# Pressure fluctuations and the hypervirial: recovering a soft-sphere potential

The variance of the instantaneous pressure of a fluid is proportional to the difference of two bulk moduli. One of them is a slope of the equation of state. The other is an equilibrium average that contains the second derivative of the pair potential, through a sum called the hypervirial. This page derives the relation at fixed temperature and at fixed energy, uses it to infer a soft-sphere potential from pressure data, and carries the errors of the data through to the parameters.

## Model and conventions

We take $N$ identical classical particles in a cubic periodic cell of volume $V$, at number density $\rho=N/V$, in a single fluid phase. The Hamiltonian is $H=K+U$, with kinetic energy $K$ and potential energy $U=\sum_{i<j}v(r_{ij})$. The pair potential is smooth for $r>0$, and pair sums include the periodic images without a cutoff. The total momentum is unconstrained. Boltzmann's constant is $k$.

The isothermal and adiabatic bulk moduli are the inverse compressibilities,

$$B_T=\frac{1}{\kappa_T}=-V\left(\frac{\partial P}{\partial V}\right)_T,\qquad B_S=\frac{1}{\kappa_S}=-V\left(\frac{\partial P}{\partial V}\right)_S .$$

Our model of a molten wiring metal, which stands for no particular element, is the inverse-power fluid

$$v(r)=\varepsilon\left(\frac{\sigma}{r}\right)^n,\qquad n>3 .$$

The condition on $n$ makes the pair sums converge at large distance. Since $\varepsilon$ and $\sigma$ enter through the product $\varepsilon\sigma^n$, one of them can be fixed by convention. We set $\sigma=\rho^{-1/3}$ at the density of the data, and hold it constant in every volume derivative. The unknowns are the exponent $n$ and the energy $\varepsilon=v(\sigma)$.

## The data

The values below were made for this exercise and are rounded as simulation results would be. The state has $N$ = 4000 particles at $T$ = 1000 K and $\rho$ = 50 nm⁻³, all three taken as free of error. It follows that $V$ = 80 nm³, $\sigma$ = 0.2714 nm and $\rho kT$ = 0.6903 GPa.

| Quantity | Symbol | Value | Standard error |
|---|---|---|---|
| Mean pressure | $P$ | 13.45 GPa | 0.01 GPa |
| Isothermal modulus, from the slope of the isotherm | $B_T$ | 43.9 GPa | 0.4 GPa |
| Standard deviation of the instantaneous pressure, $NVT$ | $s_T$ | 38.2 MPa | 0.4 MPa |
| The same, $NVE$ at the same temperature | $s_E$ | 21.0 MPa | 0.2 MPa |
| Distance moment of order 8 | $M(8)$ | 3.39 | 0.01 |
| Distance moment of order 10 | $M(10)$ | 3.07 | 0.01 |
| Distance moment of order 12 | $M(12)$ | 2.94 | 0.01 |

The distance moments are canonical averages that can be formed from particle positions without knowing the potential:

$$M(\nu)=\frac1N\Big\langle\sum_{i<j}\left(\frac{\sigma}{r_{ij}}\right)^{\nu}\Big\rangle .$$

Each entry is taken to come from a separate run, so the errors are independent. The problem is to find $n$ and $\varepsilon$ with their errors, to check the model against the redundant datum, and to obtain $B_S$.

## The forward problem for any pair potential

### Pressure, virial and hypervirial

Write the positions as $\mathbf r_i=V^{1/3}\mathbf x_i$ and the momenta as $\mathbf p_i=V^{-1/3}\boldsymbol\pi_i$. This change preserves the phase-space volume element and moves $V$ out of the integration limits into $H$. At fixed $\mathbf x_i$ and $\boldsymbol\pi_i$, the kinetic energy scales as $V^{-2/3}$, and $V\,\partial/\partial V$ acts on a function of a pair distance as $\tfrac13 r\,d/dr$.

The instantaneous pressure is defined as

$$\mathcal P=-\frac{\partial H}{\partial V}=\frac1V\left(\frac23K+W\right),\qquad W=-\frac13\sum_{i<j}r_{ij}\,v'(r_{ij}),$$

where $W$ is the virial. Its mean is $P=\langle\mathcal P\rangle$, and its variance is $s^2=\langle\mathcal P^2\rangle-P^2$. A second volume derivative requires $V\partial_VK=-\tfrac23K$ and $V\partial_VW=-X$, where

$$X=\frac19\sum_{i<j}\left[r\frac{d}{dr}\left(r\frac{dv}{dr}\right)\right]_{r=r_{ij}}$$

is the hypervirial. Differentiating the prefactor $1/V$ and the two terms in turn gives

$$-V\frac{\partial\mathcal P}{\partial V}=\mathcal P+\frac{4K}{9V}+\frac XV .$$

With equipartition, $\langle K\rangle=\tfrac32NkT$, the average of this expression is

$$B_\infty=\frac23\rho kT+P+\frac{\langle X\rangle}{V}.\tag{1}$$

Thus $B_\infty$ is the modulus for a uniform compression in which the scaled coordinates and momenta are frozen.

### Fixed temperature

In the canonical ensemble the weight of a state is proportional to $e^{-H/kT}$, whose logarithmic derivative with respect to $V$ is $\mathcal P/kT$. Differentiating the normalised average of $\mathcal P$ gives one term from the observable and one from the weight:

$$\left(\frac{\partial P}{\partial V}\right)_T=\Big\langle\frac{\partial\mathcal P}{\partial V}\Big\rangle+\frac{s_T^2}{kT}.$$

Multiplying by $-V$ gives $B_T=B_\infty-Vs_T^2/kT$, that is,

$$s_T^2=\frac{kT}{V}\left[\frac23\rho kT+P-\frac1{\kappa_T}+\frac{\langle X\rangle}{V}\right].\tag{2}$$

No large-$N$ limit was used. Because a variance cannot be negative, $B_T\le B_\infty$.

### Fixed energy

Let $\Omega(E,V)$ be the phase-space integral of the step function $\Theta(E-H)$, and let $\omega=\partial_E\Omega$. We define the entropy as $S=k\ln\Omega$ up to a constant, so that $kT=\Omega/\omega$. The product $\omega\langle A\rangle$ is the integral of $A\,\Theta'(E-H)$. Since $\partial_V\Omega=\omega P$, a path of constant entropy obeys $dE=-P\,dV$.

Differentiating under the integral gives, for an observable $A$,

$$\partial_V\big(\omega\langle A\rangle\big)=\omega\langle\partial_VA\rangle+\partial_E\big(\omega\langle A\mathcal P\rangle\big).$$

For $A=1$ this reads $\partial_V\omega=\partial_E(\omega P)$. Now put $A=\mathcal P$, write $\langle\mathcal P^2\rangle=P^2+s_E^2$, and subtract $P$ times the relation for $A=1$:

$$\partial_VP-P\,\partial_EP=\langle\partial_V\mathcal P\rangle+\frac1\omega\,\partial_E\big(\omega s_E^2\big).$$

The left side is $(\partial P/\partial V)_S$, so

$$B_\infty-B_S=\frac V\omega\,\partial_E\big(\omega s_E^2\big)=V\left[\frac{s_E^2}{kT}\left(1-\frac{k}{C_V}\right)+\partial_Es_E^2\right].$$

The second form uses $\omega=\Omega/kT$ and the heat capacity $C_V=(\partial E/\partial T)_V$. We now take $N$ large, with $C_V$ extensive and $s_E^2$ equal to $1/N$ times a smooth function of $E/N$ and $V/N$. The terms $k/C_V$ and $\partial_Es_E^2$ are then corrections of relative order $1/N$. By the equivalence of ensembles, $B_\infty$ takes its canonical value at leading order, and

$$s_E^2=\frac{kT}{V}\left(B_\infty-B_S\right).\tag{3}$$

This is equation (2) with $\kappa_S$ in place of $\kappa_T$. Every use of $s_E$ below is at this leading order in $N$.

### The thermodynamic variance is a different quantity

Einstein's fluctuation theory treats a portion of fluid that exchanges energy and volume with its surroundings, and assigns it the pressure given by the equation of state. In the Gaussian approximation, deviations from equilibrium have the weight $\exp[(\delta P\,\delta V-\delta T\,\delta S)/2kT]$. With $\delta P$ and $\delta S$ as variables, the cross terms cancel by the Maxwell relation $(\partial V/\partial S)_P=(\partial T/\partial P)_S$. The pressure factor is $\exp[-V\delta P^2/(2kTB_S)]$, which gives

$$s_{\rm th}^2=\frac{kT}{V}B_S=\frac{kT}{V\kappa_S},\qquad s_E^2+s_{\rm th}^2=\frac{kT}{V}B_\infty .$$

The mechanical variance $s_E^2$ and the thermodynamic variance $s_{\rm th}^2$ are therefore complementary parts of $kTB_\infty/V$. In a monatomic ideal gas, $\mathcal P=\tfrac23E/V$ is constant at fixed energy. There $s_E=0$, while $s_{\rm th}$ is set by $B_S=B_\infty=\tfrac53P$.

## The forward problem for soft spheres

Put $g=n/3$. For the inverse power, $r\,dv/dr=-nv$, so

$$W=gU,\qquad X=g^2U=gW .$$

We use the dimensionless quantities

$$Z=\frac{P}{\rho kT},\qquad b=\frac{B_T}{\rho kT},\qquad y_T=\frac{Ns_T^2}{(\rho kT)^2},\qquad y_E=\frac{Ns_E^2}{(\rho kT)^2},$$

together with the reduced potential energy $u=\langle U\rangle/NkT$ and the excess heat capacity $c=C_V/Nk-\tfrac32$. The mean pressure gives $Z=1+gu$. Hence $\langle X\rangle/NkT=g(Z-1)$: the hypervirial is fixed by the pressure and the exponent. Equation (2) becomes

$$y_T=\frac23+Z+g(Z-1)-b.\tag{4}$$

A second expression for $y_T$ follows from $V\mathcal P=\tfrac23K+gU$. In the canonical ensemble $K$ and $U$ are independent, with variances $\tfrac32N(kT)^2$ and $cN(kT)^2$. Adding the two contributions gives

$$y_T=\frac23+g^2c.\tag{5}$$

To obtain $y_E$, subtract equation (3) from equation (2) and use the thermodynamic identity $B_S-B_T=TV(\partial P/\partial T)_V^2/C_V$. Here $(\partial P/\partial T)_V=\rho k(1+gc)$, so

$$y_E=y_T-\frac{(1+gc)^2}{c+\tfrac32}=\left(g-\frac23\right)^2\frac{3c}{2c+3}.\tag{6}$$

The factor $g-\tfrac23$ also follows from $V\mathcal P=\tfrac23E+(g-\tfrac23)U$, in which the first term is constant at fixed energy.

Equations (4) to (6) are three relations for the two unknowns $g$ and $c$. They give two routes to the exponent and thereby one test of the model.

## Inferring the exponent

We write $\Delta$ for a standard error and propagate errors to first order. The errors of $Z$ and $b$ are those of $P$ and $B_T$ divided by $\rho kT$. Each $y$ is quadratic in its $s$, so $\Delta y/y=2\Delta s/s$.

| Reduced datum | Value | Standard error |
|---|---|---|
| $Z$ | 19.484 | 0.014 |
| $b$ | 63.59 | 0.58 |
| $y_T$ | 12.25 | 0.26 |
| $y_E$ | 3.702 | 0.071 |

### Route A: through the hypervirial

Without its hypervirial term, equation (4) would give $\tfrac23+Z-b$ = -43.4, a negative variance. The data therefore require $\langle X\rangle/NkT=y_T+b-Z-\tfrac23$ = 55.7. Dividing by the reduced virial $Z-1$ gives $g$, so

$$n_A=\frac{3\left(y_T+b-Z-\tfrac23\right)}{Z-1}.\tag{7}$$

The result is $n_A$ = 9.04. It implies $u=(Z-1)/g$ = 6.13 and, by equation (5), $c$ = 1.28.

Small changes of the data shift the exponent by

$$dn_A=\frac{3}{Z-1}\Big[dy_T+db-(1+g)\,dZ\Big].\tag{8}$$

The factor $1+g$ appears because $Z$ stands in both the numerator and the denominator of equation (7).

### Route B: from the two variances

Put $a=y_T-\tfrac23$. Inserting $c=a/g^2$ into equation (6) gives

$$y_E=\frac{(g-\tfrac23)^2}{\tfrac23+g^2/a}.$$

Its logarithmic differential is

$$\frac{dy_E}{y_E}=\Lambda\,dg+\phi\,\frac{dy_T}{a},\qquad \phi=\frac{3}{2c+3},\qquad \Lambda=\frac{2}{g-\tfrac23}-\frac{2\phi}{g}.$$

Since $0<\phi<1$, the coefficient $\Lambda$ is positive for $g>\tfrac23$. At fixed $a$, the function $y_E$ thus rises monotonically from 0 towards $a$, and there is a unique solution with $g>\tfrac23$ whenever $0<y_E<a$. The data meet this condition, with $a$ = 11.58.

With $q=1-y_E/a$, the equation is the quadratic $qg^2-\tfrac43g+\tfrac49-\tfrac23y_E=0$. Its left side is negative at $g=\tfrac23$, so the solution is the larger root:

$$n_B=\frac3q\left[\frac23+\sqrt{\frac49+q\left(\frac23y_E-\frac49\right)}\right].$$

The result is $n_B$ = 8.89. Solving the differential for $dg$ gives

$$dn_B=\frac3\Lambda\left[\frac{dy_E}{y_E}-\phi\,\frac{dy_T}{a}\right],\tag{9}$$

where $\phi$ = 0.532 and $\Lambda$ = 0.512 at this solution.

### Error budget and test of the model

The table lists the shift of each estimate when one datum is raised by its standard error, from equations (8) and (9). Independent shifts add in quadrature.

| Datum raised | Shift of $n_A$ | Shift of $n_B$ | Shift of $n_A-n_B$ |
|---|---|---|---|
| $P$ | -0.009 | 0 | -0.009 |
| $B_T$ | 0.094 | 0 | 0.094 |
| $s_T$ | 0.042 | -0.069 | 0.111 |
| $s_E$ | 0 | 0.112 | -0.112 |
| Standard error | 0.103 | 0.131 | 0.183 |

Both routes use $s_T$, and they respond to it with opposite signs. The error of their difference must therefore be formed from the last column, row by row. The difference $n_A-n_B$ = 0.15 is smaller than its standard error of 0.18, so the data pass the test. The integer 9 lies within one standard error of each estimate.

The plot below shows the $y_T$ that each route predicts for a trial exponent: route A from equation (4) with $Z$ = 19.484 and $b$ = 63.59, and route B from equations (5) and (6) with $y_E$ = 3.702, all held at their central values. The curves meet the measured $y_T$ = 12.25 at $n_A$ and $n_B$. One rises and the other falls, so a larger $s_T$ would move the two estimates apart.

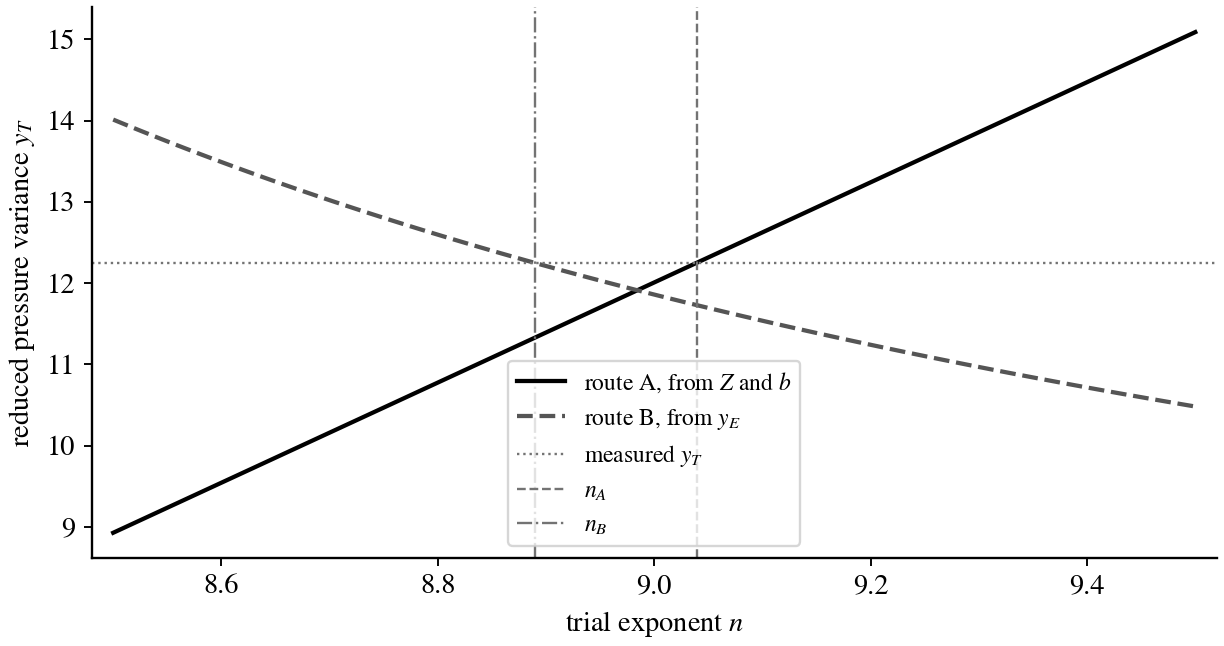

A cohesive energy $U_0(V)$ that depends on the volume alone adds the same amount $-U_0'$ to the pressure of every microstate, so it leaves $s_T$, $s_E$ and $n_B$ unchanged at given $T$ and $V$. It shifts $P$ by $-U_0'$ and $B_T$ by $VU_0''$. By equation (8), these shifts move $n_A$ in proportion to $VU_0''+(1+g)U_0'$. The test is therefore sensitive to such a term unless this combination vanishes, as it does for $U_0\propto V^{-g}$.

We adopt $n=n_A$, which has the smaller error, and keep $n_B$ as the check. The largest contribution to $\Delta n$ comes from $B_T$. Halving the error of that datum would reduce $\Delta n$ to 0.064.

## Inferring the energy scale

Equations (4) to (6) do not contain $\varepsilon$ explicitly, so we need the distance moments to find it. By the definition of $M$, the mean potential energy is $\langle U\rangle=N\varepsilon M(n)$. Combining this with $u=(Z-1)/g$ gives

$$\varepsilon=kT\,\frac{3(Z-1)}{n\,M(n)}.\tag{10}$$

The inferred exponent lies between the tabulated orders 8 and 10, so $M(n)$ has to be interpolated. As a function of $\nu$, $M$ is a positively weighted sum of exponentials. By Hölder's inequality, $L_\nu=\ln M(\nu)$ is then convex. Between 8 and 10 it lies below the chord through those two orders, and above the extension of the chord through 10 and 12. With $\theta=(10-n)/2$,

$$L_{10}+\theta\,(L_{10}-L_{12})\le L_n\le L_{10}+\theta\,(L_8-L_{10}).$$

We take the midpoint as the estimate and call the half-width $h$:

$$L_n=L_{10}+\frac\theta2\,(L_8-L_{12}),\qquad h=\frac\theta2\,(L_8-2L_{10}+L_{12}).$$

This gives $M(n)$ = 3.18 and $h$ = 0.0134. Equation (10) then yields $\varepsilon$ = 1.93 $kT$, or 166 meV.

### How the errors reach the energy scale

We treat the interpolation error as uniformly distributed over the bracket and independent of the other errors, so its variance is $h^2/3$. Adding the errors $\Delta M$ of the three moments gives the variance of $L_n$ at fixed $n$:

$$\Delta L^2=\frac{h^2}{3}+\Delta M^2\left[\frac1{M(10)^2}+\frac{\theta^2}{4}\left(\frac1{M(8)^2}+\frac1{M(12)^2}\right)\right].$$

Its square root is $\Delta L$ = 0.0085. The exponent enters equation (10) directly and through $L_n$, so

$$d\ln\varepsilon=\frac{dZ}{Z-1}-\lambda\,dn-dL,\qquad \lambda=\frac1n-\frac{L_8-L_{12}}{4},$$

with $\lambda$ = 0.0750. The changes $dZ$ and $dn$ are correlated, because $n$ was computed from $Z$. By equation (8), the covariance of $\ln(Z-1)$ and $n$ is

$$C_0=-\frac{3(1+g)\,\Delta Z^2}{(Z-1)^2}.$$

The variance of $\ln\varepsilon$, and its covariance $C$ with $n$, are therefore

$$(\Delta\ln\varepsilon)^2=\frac{\Delta Z^2}{(Z-1)^2}+\lambda^2\Delta n^2-2\lambda C_0+\Delta L^2,\qquad C=C_0-\lambda\,\Delta n^2 .$$

The relative error of $\varepsilon$ is 1.2 percent. The correlation coefficient of the two parameters is $C/(\Delta n\,\Delta\ln\varepsilon)$ = -0.68.

### Where the potential is best determined

With $\xi=\ln(r/\sigma)$, the potential obeys $\ln v=\ln\varepsilon-n\xi$. Its variance is

$$(\Delta\ln v)^2=(\Delta\ln\varepsilon)^2-2\xi\,C+\xi^2\Delta n^2 .$$

This parabola has its minimum at $\xi=C/\Delta n^2$, which corresponds to $r$ = 0.252 nm. There $v$ = 330 meV, with a relative error of 0.85 percent. The covariance of $\ln v$ with $n$ is $C-\xi\,\Delta n^2$ and vanishes at the same distance. The exponent and the potential at this distance thus form a pair of parameters with uncorrelated errors.

## The moduli and the final parameters

Equations (2) and (3) give the other two moduli without reference to the form of the pair potential:

$$B_\infty=B_T+\frac{V}{kT}\,s_T^2,\qquad B_S=B_T+\frac{V}{kT}\left(s_T^2-s_E^2\right).$$

In units of $\rho kT$ these are $b+y_T$ and $b+y_T-y_E$, so their errors are quadrature sums of the errors of the reduced data.

| Inferred quantity | Value | Standard error |
|---|---|---|
| Exponent $n$ | 9.04 | 0.10 |
| Energy $\varepsilon$ at $\sigma$ = 0.2714 nm | 166.4 meV | 1.9 meV |
| Frozen modulus $B_\infty$ | 52.36 GPa | 0.44 GPa |
| Adiabatic modulus $B_S$ | 49.80 GPa | 0.44 GPa |

With this $B_S$, the thermodynamic standard deviation of the pressure is $s_{\rm th}$ = 92.7 MPa, which is 4.4 times the mechanical value $s_E$. Inserting $s_E$ into the thermodynamic formula would return $Vs_E^2/kT$ = 2.56 GPa. By equation (3) that number is the gap $B_\infty-B_S$, and it is smaller than the adiabatic modulus of the model fluid by a factor of 19.